SATURATION VOLTAGE AND CURRENT WITH VELOCITY SATURATION

A p-channel transistor carries holes from source to drain. Let x run along the channel from the source, x = 0, to the drain end, x = L. The voltage V(x) is the electrostatic potential at the source end minus the potential at x, so V(0) = 0 and V grows toward the drain. The field along x is then E = dV/dx, and it is positive. Holes move with the field, so their velocity v and the current I, counted from source to drain, are positive too.

The overdrive Vov is the source-minus-gate voltage less the magnitude of the threshold voltage, and Vov > 0. The source-minus-drain voltage is called Vd. All voltages below are therefore positive magnitudes, although the gate and drain terminals lie below the source in potential.

Four premises define the model:

(a) The hole charge per unit channel area is Q(x) = C [Vov − V(x)], where C is the gate capacitance per unit area. The factor 1 in front of V is the unit body factor.
(b) The current is carried by drift alone, over a channel of width W measured around the gated perimeter.
(c) The velocity obeys v = μE/(1 + E/Ec), with a constant mobility μ and a constant critical field Ec.
(d) The state is steady, and no holes are lost or generated in the channel, so I is the same at every x.

Series resistance is set to zero, so V(L) = Vd as long as the channel equations can be satisfied up to the drain. Problem 5 finds where that stops.

PROBLEM 1. WHAT THE VELOCITY LAW SAYS

Find the velocity at small field, at E = Ec and at unlimited field. Then write the law as a sum of two terms.

Pause and predict: does the velocity reach its ceiling at E = Ec?

Solution. For E much smaller than Ec the denominator tends to 1, and v tends to μE. At E = Ec the denominator is 2, so v = μEc/2. For E → ∞ the 1 in the denominator drops out against E/Ec, and

v → μEc = vsat.

So Ec marks half the ceiling. Taking the reciprocal of the law gives

1/v = 1/(μE) + 1/vsat.

The time a hole needs per unit length is the sum of a mobility part and a ceiling part. The mobility part is positive at any finite field, hence v < vsat at any finite field. Problem 5 rests on this strict inequality.

PROBLEM 2. THE CURRENT AT A GIVEN DRAIN VOLTAGE

Find I as a function of Vd for a channel in which the field is positive and finite everywhere.

Pause and predict: the field E(x) is unknown. Which form of the current equation can be integrated without knowing it?

Solution. Current is width times charge per area times velocity:

I = W C (Vov − V) μE/(1 + E/Ec).

Multiply by the denominator and put E = dV/dx:

I [1 + (1/Ec) dV/dx] = μ W C (Vov − V) dV/dx.

This is the form to integrate. Each term is either a constant or a function of V times dV/dx, so the profile V(x) isn't needed. Integrating from x = 0 to x = L, with I constant by premise (d), gives

I (L + Vd/Ec) = μ W C (Vov Vd − Vd²/2),

and therefore

I(Vd) = μ W C (Vov Vd − Vd²/2)/(L + Vd/Ec).

The velocity ceiling acts as an added length Vd/Ec. For Ec → ∞ at fixed μ this length vanishes, and the constant-mobility current remains.

PROBLEM 3. THE VOLTAGE AT WHICH THE CURRENT PEAKS

Find the drain voltage that makes I(Vd) largest.

Pause and predict: with constant mobility the numerator peaks at Vd = Vov. Does the growing denominator move the peak to a lower or to a higher voltage?

Solution. Apply the quotient rule. The numerator of the derivative, apart from the factor μWC, is

(Vov − Vd)(L + Vd/Ec) − (Vov Vd − Vd²/2)/Ec.

Multiply out. The two terms Vov Vd/Ec cancel, and −Vd²/Ec + Vd²/(2Ec) leaves −Vd²/(2Ec). The result is

B(Vd) = L (Vov − Vd) − Vd²/(2Ec),

so that dI/dVd = μ W C B(Vd)/(L + Vd/Ec)².

At Vd = 0 the bracket B equals L Vov, which is positive. At Vd = Vov it equals −Vov²/(2Ec), which is negative. Between them it falls steadily, because both of its terms fall as Vd grows. It thus has one zero, this zero is the maximum of I, and it lies below Vov. The peak moves to a lower voltage.

Setting B = 0 and multiplying by 2Ec gives the quadratic

Vd² + 2EcL Vd − 2EcL Vov = 0.

Its positive root is

Vdsat = EcL [√(1 + 2Vov/(EcL)) − 1].

The other root is negative and lies outside the range Vd ≥ 0. Two abbreviations shorten what follows:

a = EcL,  s = √(1 + 2Vov/a).

The voltage a is the critical field times the gate length, and s is a pure number greater than 1. In these terms

Vdsat = a(s − 1),  Vov = a(s² − 1)/2.

Dividing one by the other gives a second form, Vdsat = 2Vov/(1 + s).

PROBLEM 4. THE CURRENT AT THE PEAK

Find I(Vdsat), and express the whole curve below the peak through s.

Pause and predict: can the peak current be found without putting the square root into I(Vd)?

Solution. It can. At the maximum of a quotient N/D the condition N′D = ND′ holds, so N/D = N′/D′. Here N′ = μ W C (Vov − Vd) and D′ = 1/Ec. Hence

Idsat = μ W C Ec (Vov − Vdsat) = W C vsat (Vov − Vdsat).

This reads as width, times the charge per area at the drain end, times the ceiling velocity.

The quadratic of Problem 3 says Vdsat² = 2EcL (Vov − Vdsat). Using it to replace Vov − Vdsat gives a second form:

Idsat = μ W C Vdsat²/(2L).

It looks like the constant-mobility saturation current μ W C Vov²/(2L), with Vdsat in the place of Vov.

For the whole curve put Vd = f Vdsat. The numerator of I(Vd) contains

Vov Vd − Vd²/2 = [a²(s − 1)²/2] [(s + 1)f − f²],

and the denominator is L + Vd/Ec = L [1 + (s − 1)f]. At f = 1 the second bracket of the numerator is s, and so is the bracket of the denominator. Dividing by the value at f = 1 therefore leaves

I/Idsat = f(s + 1 − f)/[1 + (s − 1)f].

Subtract this from 1. The numerator of the difference is 1 + (s − 1)f − (s + 1)f + f² = (1 − f)², so

I/Idsat = 1 − (1 − f)²/[1 + (s − 1)f].

The subtracted term is positive for every f ≥ 0 except f = 1. This proves the maximum a second time, without a derivative.

PROBLEM 5. WHY THE CURVE ENDS AT ITS PEAK

Past Vdsat the formula of Problem 2 gives a falling current. Show that no channel with a positive, finite field belongs to that branch. Then find the potential and the field along the channel at Vd = Vdsat.

Pause and predict: which quantity at the drain end would have to break its bound on the falling branch?

Solution. Problem 1 showed v < vsat at finite field. For Vd < Vov the charge at the drain end is positive. With a positive, finite field there, the current must therefore satisfy

I < W C vsat (Vov − Vd).

Compare this bound with the current of Problem 2. Over the common denominator the difference is

W C vsat (Vov − Vd) − I(Vd) = W C vsat B(Vd)/(L + Vd/Ec),

with the same bracket B as in Problem 3. For Vd < Vdsat it is positive, and the bound is met. For Vdsat < Vd < Vov it is negative, so the holes at the drain end would have to be faster than vsat. The velocity is the quantity that would break its bound.

For Vd ≥ Vov the voltage V(x) would reach Vov at some point of the channel. The charge is zero there, so a finite field would carry no current. At the source end the charge per area is C Vov and the field is positive, so the current is positive. This contradicts premise (d), and the whole falling branch is excluded.

The model thus needs a further premise for Vd > Vdsat:

(e) The voltage at the end of the channel stays at Vdsat, and the excess Vd − Vdsat drops across a region of zero length at the drain.

The channel then keeps its length L and its current Idsat. The characteristic is I(Vd) up to Vdsat and flat beyond it. The two parts join with equal slope, because dI/dVd = 0 at the peak.

For the profile at saturation, solve the current equation of Problem 2 for the field:

E = I/[μ W C (Vov − V) − I/Ec].

Insert I = μ W C Ec (Vov − Vdsat). The terms in Vov cancel in the denominator, and

E = Ec (Vov − Vdsat)/(Vdsat − V) = Vdsat²/[2L (Vdsat − V)],

where the last step uses the quadratic again. With E = dV/dx this becomes

(Vdsat − V) dV = [Vdsat²/(2L)] dx.

Integrating from the source gives Vdsat² − (Vdsat − V)² = Vdsat² x/L, so

V(x) = Vdsat [1 − √(1 − x/L)],
E(x) = Vdsat/[2L √(1 − x/L)].

The field grows without limit as x → L, and there v → vsat. Saturation is the limiting case of the admissible channels: the ceiling velocity is reached at the drain end and nowhere before it.

At the source end the charge per area is C Vov. Equal current at both ends then requires

v(0)/vsat = (Vov − Vdsat)/Vov = (s − 1)/(s + 1).

PROBLEM 6. LONG GATES, SHORT GATES AND SENSITIVITY

Find the limits of Vdsat and Idsat for long and short gates. Then find how Idsat responds to small changes of overdrive and gate length. Hold W, C, μ and Ec fixed, and with them vsat.

Pause and predict: with constant mobility the saturation current varies as 1/L. Does the velocity ceiling make the current more or less sensitive to the gate length?

Solution. For L → ∞, a → ∞ and s → 1. Then Vdsat = 2Vov/(1 + s) → Vov, and the second form of Idsat approaches μ W C Vov²/(2L), the constant-mobility result.

For L → 0, a → 0 and s → ∞. Then Vdsat → 0 and Idsat → W C vsat Vov. The current no longer depends on L, and it is linear in the overdrive.

Between the limits, the ratio of the constant-mobility current to Idsat is

(Vov/Vdsat)² = [(1 + s)/2]²,

which exceeds 1 because s > 1.

For the response to overdrive, differentiate s² = 1 + 2Vov/a at fixed a. This gives ds/dVov = 1/(as), hence dVdsat/dVov = 1/s. The transconductance in saturation is

gm = dIdsat/dVov = W C vsat (1 − 1/s).

For the response to length, write Vov − Vdsat = a(s − 1)²/2, so that

Idsat = W C vsat a(s − 1)²/2.

At fixed Vov, differentiating s² = 1 + 2Vov/a gives 2s ds = −(s² − 1) d ln a. The relative change of current is then

d ln Idsat = d ln a + 2 ds/(s − 1) = [1 − (s + 1)/s] d ln a = −(1/s) d ln a.

Since Ec is fixed, d ln a = d ln L, and

d ln Idsat/d ln L = −1/s.

The ceiling makes the current less sensitive to length. The exponent −1 of the constant-mobility law shrinks in magnitude to 1/s. The same number s fixes the ratios Vdsat/Vov and gm/(W C vsat) and the length sensitivity.

PROBLEM 7. A P-CHANNEL FIN WITH A SHORT GATE

A model p-channel silicon fin has a gate length of 30 nm. It is biased at an overdrive of 0.5 V and a source-minus-drain voltage of 0.7 V. Find the saturation voltage, the current, and the effect of shortening the gate to 27 nm at the same overdrive.

The remaining parameters are assumed:

Fin height: 50 nm
Fin width at the top: 8 nm
Hole mobility μ: 100 cm²/(V s)
Ceiling velocity vsat: 8 × 10⁶ cm/s
Relative permittivity of the gate insulator, εr: 4
Thickness of the gate insulator, t: 1.4 nm

The gate covers both sidewalls and the top. All three faces are assumed to have the same mobility and the flat-plate capacitance C = εr ε₀/t, with no extra contribution from the corners. The results belong to this model.

Pause and predict: which product should be formed first to see how strongly the ceiling acts?

Solution. Form a = EcL, because s depends on Vov/a alone.

Step 1, the critical field. Ec = vsat/μ = 80000 V/cm.

Step 2, the voltage scale. a = EcL = 0.240 V, and s = √(1 + 2Vov/a) = 2.27.

Step 3, the saturation voltage. Vdsat = a(s − 1) = 0.306 V. The applied drain voltage is larger, so the fin is in saturation and premise (e) applies. Measured from the source, the drain terminal enters saturation at −0.306 V.

Step 4, the width. Two sidewalls and the top give W = 108 nm.

Step 5, the charge. At the source end the hole density per area is C Vov/q = 7.89 × 10¹² cm⁻², where q is the elementary charge.

Step 6, the current. Idsat = W C vsat (Vov − Vdsat) = 4.25 × 10⁻⁵ A per fin. Divided by the gated perimeter, this is 394 A/m.

The constant-mobility formula would give 1.14 × 10⁻⁴ A, larger by the factor [(1 + s)/2]² = 2.68. At the source end the holes move at 0.389 of vsat. The transconductance is gm = 1.22 × 10⁻⁴ A/V.

Pause and predict: at half the saturation voltage, is the current below or above half of Idsat?

The formula of Problem 4 gives the curve:

Vd/Vdsat = 1/4:  I/Idsat = 0.573
Vd/Vdsat = 1/2:  I/Idsat = 0.847
Vd/Vdsat = 3/4:  I/Idsat = 0.968
Vd/Vdsat = 1:  I/Idsat = 1

The current at half the saturation voltage is above half of Idsat.

How does the velocity ceiling change the fin's current as the drain voltage rises? The plot shows the current per gated perimeter against Vd, with the ceiling and with constant mobility, for a gate length of 30 nm and an overdrive of 0.5 V. With the ceiling the current is lower at every Vd > 0, and it becomes flat already at Vdsat instead of at Vov.

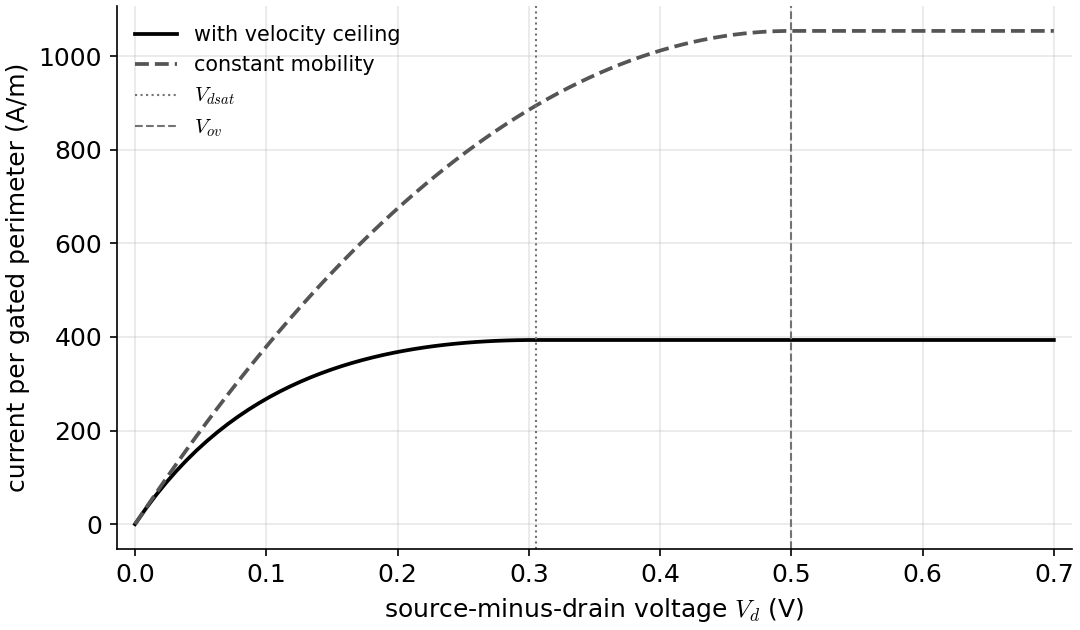

Step 7, the shorter gate. The length falls by 10 percent. Pause and predict the rise in current with the exponent −1/s of Problem 6.

To first order the current rises by 4.40 percent. Repeating Steps 2 to 6 with the new length gives a saturation voltage of 0.296 V and a rise of 4.64 percent. The finite change exceeds the first-order estimate. A current proportional to 1/L would have risen by 11.1 percent. In this model fin the velocity ceiling therefore lowers the saturation current and also weakens its response to a change in gate length.